\section*{Quantities and premises}

I want the depth profile of the energy that one implanted ion gives to atomic motion in a solid. The ion enters at depth $x=0$ with kinetic energy $E_0$, at normal incidence, and $x$ increases into the target. I write $E(x)$ for the ion's kinetic energy at depth $x$. The profile $F_D(x)$ is defined so that $F_D(x)\,dx$ is the mean energy per ion that goes into atomic motion between $x$ and $x+dx$. Its unit is energy per length.

I work from six premises.

\begin{enumerate}
\item The target is homogeneous, with $N$ atoms per volume at random positions. The probability of a collision with differential cross-section $d\sigma$ on a path element $ds$ is then $N\,d\sigma\,ds$.
\item The ion path is straight. At normal incidence, path length and depth are therefore the same variable, $s=x$.
\item Neither the ion nor any recoil loses energy to electrons. Binding energies are set to zero, so all the energy lost by the ion appears as kinetic energy of target atoms.
\item The ion slows down continuously. Its random sequence of losses is replaced by the mean loss per path length at its current energy, and it is at rest once its energy reaches zero.
\item Recoils deposit locally. A target atom that is struck at depth $x$ and receives energy $T$ leaves all of $T$ at depth $x$, including what it passes on to further atoms.
\item Scattering follows a power law with a fixed exponent parameter $m$, where $0<m<1$:
\begin{equation}
d\sigma(E,T)=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le\gamma E .
\label{eq:sigma}
\end{equation}
\end{enumerate}

Here $C$ is a constant for the given ion and target. The factor $\gamma=4M_1M_2/(M_1+M_2)^2$ is the largest fraction of its energy that an ion of mass $M_1$ can transfer to an atom of mass $M_2$ at rest in an elastic, non-relativistic collision.

\section*{From the recoil spectrum to the stopping law}

I define the nuclear stopping $S_n(E)$ as the mean energy loss per path length, a positive quantity. On a path element $dx$ the expected number of recoils with energy between $T$ and $T+dT$ is $N\,d\sigma\,dx$. Each costs the ion the energy $T$. Summing over all recoil energies and dividing by $dx$ gives
\begin{equation}
S_n(E)=N\int_0^{\gamma E}T\,\frac{d\sigma}{dT}\,dT
=N C E^{-m}\int_0^{\gamma E}T^{-m}\,dT .
\label{eq:Sdef}
\end{equation}
The integrand is singular at $T=0$, but the integral converges because $m<1$. Its value is $(\gamma E)^{1-m}/(1-m)$, so
\begin{equation}
S_n(E)=K\,E^{1-2m},\qquad
K=\frac{N C\,\gamma^{1-m}}{1-m}.
\label{eq:S}
\end{equation}
One factor $E^{-m}$ comes from the cross-section and one factor $E^{1-m}$ from the upper limit of the integral. Together they give the exponent $1-2m$.

The number of recoils diverges at the lower limit, since $\int T^{-1-m}dT$ does. I therefore check that this does not spoil the energy budget. If I keep just the recoils with $T<\delta$, where $\delta<\gamma E$, the upper limit in \eqref{eq:Sdef} becomes $\delta$. The share of the stopping they carry is
\begin{equation}
\frac{\int_0^{\delta}T^{-m}\,dT}{\int_0^{\gamma E}T^{-m}\,dT}
=\left(\frac{\delta}{\gamma E}\right)^{1-m}.
\end{equation}
This tends to zero as $\delta\to0$, so the infinitely many soft recoils carry a finite energy and the lower limit may be set to zero.

\section*{Slowing down and the range}

Continuous slowing down on a straight path means
\begin{equation}
\frac{dE}{dx}=-S_n(E)=-K\,E^{1-2m},\qquad E(0)=E_0 .
\label{eq:ode}
\end{equation}
The minus sign expresses that $S_n$ is a loss. While $E>0$ I can divide by $E^{1-2m}$ and separate the variables:
\begin{equation}
E^{2m-1}\,dE=-K\,dx .
\end{equation}
I integrate from the surface, where the energy is $E_0$, to depth $x$, where it is $E(x)$. Since $m>0$, the antiderivative of $E^{2m-1}$ is $E^{2m}/(2m)$, and
\begin{equation}
\frac{E_0^{2m}-E(x)^{2m}}{2m}=K x .
\label{eq:int}
\end{equation}
The range $R$ is the depth at which the ion comes to rest. Setting $E(R)=0$ in \eqref{eq:int} gives
\begin{equation}
R=\frac{E_0^{2m}}{2mK}.
\label{eq:R}
\end{equation}
The range is finite because $E^{2m}$ vanishes at $E=0$ for every $m>0$.

The constant $K$ can be replaced by the stopping at entry. From \eqref{eq:S}, $K=S_n(E_0)\,E_0^{2m-1}$, and inserting this into \eqref{eq:R} yields
\begin{equation}
R=\frac{E_0}{2m\,S_n(E_0)} .
\label{eq:RS}
\end{equation}
This form needs no unit with a fractional power of energy, and I use it for the numbers at the end.

Next I divide \eqref{eq:int} by $E_0^{2m}/(2m)$. The right-hand side becomes $2mKx/E_0^{2m}=x/R$, so
\begin{equation}
\left(\frac{E(x)}{E_0}\right)^{2m}=1-\frac{x}{R}.
\end{equation}
Both sides are non-negative for $0\le x\le R$. Taking the positive root gives the residual energy
\begin{equation}
E(x)=E_0\left(1-\frac{x}{R}\right)^{1/(2m)},\qquad 0\le x\le R .
\label{eq:E}
\end{equation}
Beyond $R$ the ion is absent and I set $E=0$.

\section*{From energy loss to damage profile}

At depth $x$ the ion has energy $E(x)$. In the slab between $x$ and $x+dx$ it creates on average $N\,d\sigma(E(x),T)\,dx$ recoils with energy between $T$ and $T+dT$. By the premise of local deposition, each of them leaves its whole energy $T$ in that slab. No recoil from another slab contributes, because those recoils deposit where they start. Hence
\begin{equation}
F_D(x)\,dx=dx\,N\int_0^{\gamma E(x)}T\,\frac{d\sigma}{dT}\,dT
=S_n\bigl(E(x)\bigr)\,dx .
\label{eq:local}
\end{equation}
The profile is the nuclear stopping evaluated at the local ion energy. By \eqref{eq:ode} it is also $-dE/dx$. I differentiate \eqref{eq:E}; the chain rule supplies the factor $-1/R$ from the bracket, and its sign cancels the minus sign in $-dE/dx$:
\begin{equation}
\boxed{\,F_D(x)=\frac{E_0}{2mR}\left(1-\frac{x}{R}\right)^{1/(2m)-1},
\qquad 0\le x<R\,}
\label{eq:FD}
\end{equation}
with $F_D(x)=0$ for $x>R$.

Inserting \eqref{eq:E} into $K E^{1-2m}$ must give the same function. The power of the bracket is $(1-2m)/(2m)=1/(2m)-1$, as required. The prefactor is $K E_0^{1-2m}$, and with $K=E_0^{2m}/(2mR)$ from \eqref{eq:R} it becomes $E_0/(2mR)$. The two routes agree.

\section*{Energy balance}

The energy deposited between the surface and depth $x$ follows from $F_D=-dE/dx$:
\begin{equation}
\int_0^xF_D(x')\,dx'=E_0-E(x)
=E_0\left[1-\left(1-\frac{x}{R}\right)^{1/(2m)}\right].
\label{eq:cum}
\end{equation}
At $x=R$ the right-hand side equals $E_0$. The profile therefore accounts for the whole initial energy, as the absence of electronic loss demands, and $F_D(x)/E_0$ is a normalised distribution of depth.

Half of the energy has been deposited when the ion has $E_0/2$ left. Setting the power in \eqref{eq:cum} equal to $1/2$ and solving for $x$ gives the half-energy depth
\begin{equation}
x_{1/2}=R\left(1-2^{-2m}\right).
\label{eq:half}
\end{equation}

\section*{Mean damage depth}

I define the mean damage depth as the first moment of the normalised profile,
\begin{equation}
\langle x\rangle=\frac{1}{E_0}\int_0^R x\,F_D(x)\,dx
=-\frac{1}{E_0}\int_0^R x\,\frac{dE}{dx}\,dx .
\end{equation}
Integration by parts gives
\begin{equation}
\langle x\rangle=-\frac{1}{E_0}\Bigl[x\,E(x)\Bigr]_0^R
+\frac{1}{E_0}\int_0^R E(x)\,dx .
\end{equation}
The boundary term is zero at the lower end because $x=0$, and at the upper end because $E(R)=0$. In the remaining integral I insert \eqref{eq:E} and substitute $v=1-x/R$, so that $dx=-R\,dv$ and the limits run from 1 to 0. Reversing the limits absorbs the minus sign:
\begin{equation}
\langle x\rangle=R\int_0^1v^{1/(2m)}\,dv=\frac{R}{1+1/(2m)} .
\end{equation}
Multiplying numerator and denominator by $2m$ gives
\begin{equation}
\boxed{\,\langle x\rangle=\frac{2mR}{1+2m}\,}
\label{eq:mean}
\end{equation}

A second route uses the energy as the variable. The ion's energy falls monotonically, so the portion of energy lost between $E+dE$ and $E$ is deposited at one definite depth, which \eqref{eq:E} gives as
\begin{equation}
x(E)=R\left[1-\left(\frac{E}{E_0}\right)^{2m}\right].
\label{eq:xE}
\end{equation}
Every portion $dE$ carries the weight $dE/E_0$. With $w=E/E_0$ the mean depth is
\begin{equation}
\langle x\rangle=R\int_0^1\left(1-w^{2m}\right)dw
=R\left(1-\frac{1}{1+2m}\right)=\frac{2mR}{1+2m},
\end{equation}
in agreement with \eqref{eq:mean}.

Expressed through the stopping at entry, \eqref{eq:RS} turns the result into
\begin{equation}
\langle x\rangle=\frac{E_0}{(1+2m)\,S_n(E_0)} .
\end{equation}
At fixed $E_0$ and fixed $S_n(E_0)$, a larger $m$ thus gives a smaller mean damage depth. At fixed $R$ it gives a larger one, because $2m/(1+2m)$ increases with $m$. The two statements differ because $R$ itself changes with $m$ when the entry stopping is held fixed.

\section*{Width of the profile}

The energy variable also gives the second moment with little work. Squaring \eqref{eq:xE} and averaging over $w$,
\begin{equation}
\frac{\langle x^2\rangle}{R^2}=\int_0^1\left(1-2w^{2m}+w^{4m}\right)dw
=1-\frac{2}{1+2m}+\frac{1}{1+4m}.
\end{equation}
Over the common denominator $(1+2m)(1+4m)$ the numerator is
\begin{equation}
(1+6m+8m^2)-(2+8m)+(1+2m)=8m^2 .
\end{equation}
Subtracting $\langle x\rangle^2$ gives the variance
\begin{equation}
\sigma^2=R^2\left[\frac{8m^2}{(1+2m)(1+4m)}-\frac{4m^2}{(1+2m)^2}\right]
=\frac{4m^2R^2}{(1+2m)^2(1+4m)} .
\end{equation}
In the last step the two fractions combine with the numerator $4m^2[2(1+2m)-(1+4m)]=4m^2$. Taking the positive root,
\begin{equation}
\sigma=\frac{\langle x\rangle}{\sqrt{1+4m}} .
\label{eq:sigmaD}
\end{equation}
This $\sigma$ is the spread of deposited energy along one mean ion path. It contains no spread of ion ranges, since continuous slowing down on a straight path gives every ion the same $R$.

\section*{How the exponent sets the shape}

The slope of the profile follows by differentiating \eqref{eq:FD}:
\begin{equation}
\frac{dF_D}{dx}=-\frac{E_0}{2mR^2}\left(\frac{1}{2m}-1\right)
\left(1-\frac{x}{R}\right)^{1/(2m)-2}.
\end{equation}
All factors except $-(1/(2m)-1)$ are positive for $0\le x<R$. I therefore have three cases.

\begin{itemize}
\item For $m<1/2$ the profile falls from the surface onward and vanishes at $x=R$. The stopping decreases as the ion loses energy. By \eqref{eq:mean} the mean damage depth is less than $R/2$.
\item For $m=1/2$ the stopping is independent of energy. The profile is the constant $E_0/R$, and the mean damage depth is $R/2$.
\item For $m>1/2$ the profile rises with depth and diverges at $x=R$. The energy left for the last stretch is $E(x)$, which tends to zero there by \eqref{eq:E}, so the divergence is integrable. The mean damage depth exceeds $R/2$.
\end{itemize}

The dependence on the initial energy becomes visible when I measure depth from the end of the path. With the residual range $r=R-x$, equations \eqref{eq:R} and \eqref{eq:E} give $E=(2mKr)^{1/(2m)}$, and \eqref{eq:S} then gives
\begin{equation}
F_D=K\,(2mK\,r)^{1/(2m)-1}.
\label{eq:res}
\end{equation}
The initial energy has dropped out. Two ions of the same kind that enter the same target with different energies have identical profiles as functions of $r$. The faster one adds a section at the front, and the rest of its profile is that of the slower one shifted to greater depth. The lengths $R$, $\langle x\rangle$, $x_{1/2}$ and $\sigma$ all scale as $E_0^{2m}$, because each is $R$ times a function of $m$.

The damage profile falls with depth for $m=1/4$ and $m=1/3$, is flat for $m=1/2$, and rises ever more steeply towards the end of the path for $m=2/3$. Plotted is $F_D R/E_0$ against $x/R$ with $m$ fixed along each curve; in these units the shape depends on neither $E_0$ nor $R$. The curves stop just short of $x=R$, where the one for $m=2/3$ diverges.

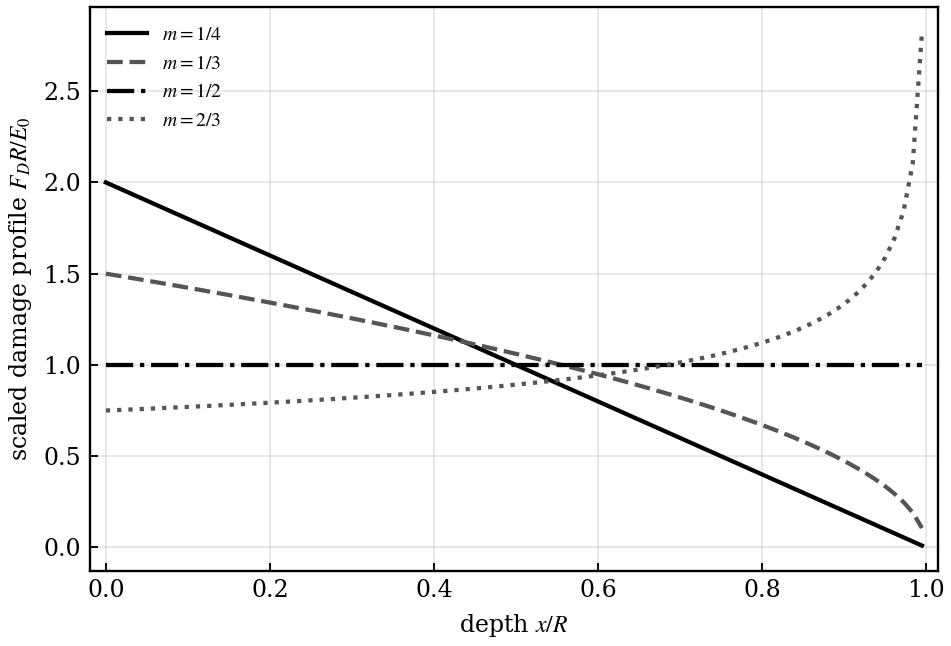

\section*{Numerical illustration: a model of 10 keV As$^+$ in silicon}

I take an As$^+$ ion that enters silicon with $E_0=10$ keV and describe it by the six premises above. Two parameters of the model are assumed. The first is the exponent $1/(2m)=1.5$, which means $m=1/3$. The second is the nuclear stopping at entry, $S_n(E_0)=1$ keV/nm. The masses, the atomic density and the constant $C$ are contained in this value and are not needed separately. The results below are those of the model.

Equation \eqref{eq:RS} gives the range
\begin{equation}
R=\frac{E_0}{2m\,S_n(E_0)}=15\ \mathrm{nm}.
\end{equation}
From \eqref{eq:mean}, with $2m/(1+2m)=2/5$ at $m=1/3$, the mean damage depth is
\begin{equation}
\langle x\rangle=\frac{2}{5}\,R=6\ \mathrm{nm}.
\end{equation}
The half-energy depth from \eqref{eq:half} is $5.55$ nm, and the spread from \eqref{eq:sigmaD} is $\sigma=3.93$ nm.

The profile itself is $F_D(x)=S_n(E_0)\,(1-x/R)^{1/2}$. Equations \eqref{eq:E}, \eqref{eq:FD} and \eqref{eq:cum} give the following values, where the last column is the fraction of $E_0$ deposited between the surface and $x$.

\begin{center}
\begin{tabular}{ccccc}
$x/R$ & $x$ (nm) & $E(x)$ (keV) & $F_D(x)$ (keV/nm) & fraction \\
\hline
0 & 0 & 10 & 1 & 0 \\
1/4 & 3.75 & 6.50 & 0.866 & 0.350 \\
1/2 & 7.50 & 3.54 & 0.707 & 0.646 \\
3/4 & 11.2 & 1.25 & 0.500 & 0.875 \\
1 & 15 & 0 & 0 & 1 \\
\end{tabular}
\end{center}

The deposited energy per depth is largest at the surface and falls to zero at the end of the path, as derived for $m<1/2$. At the mean damage depth it is $0.775$ keV/nm, and by that depth the ion has given up the fraction $0.535$ of its energy.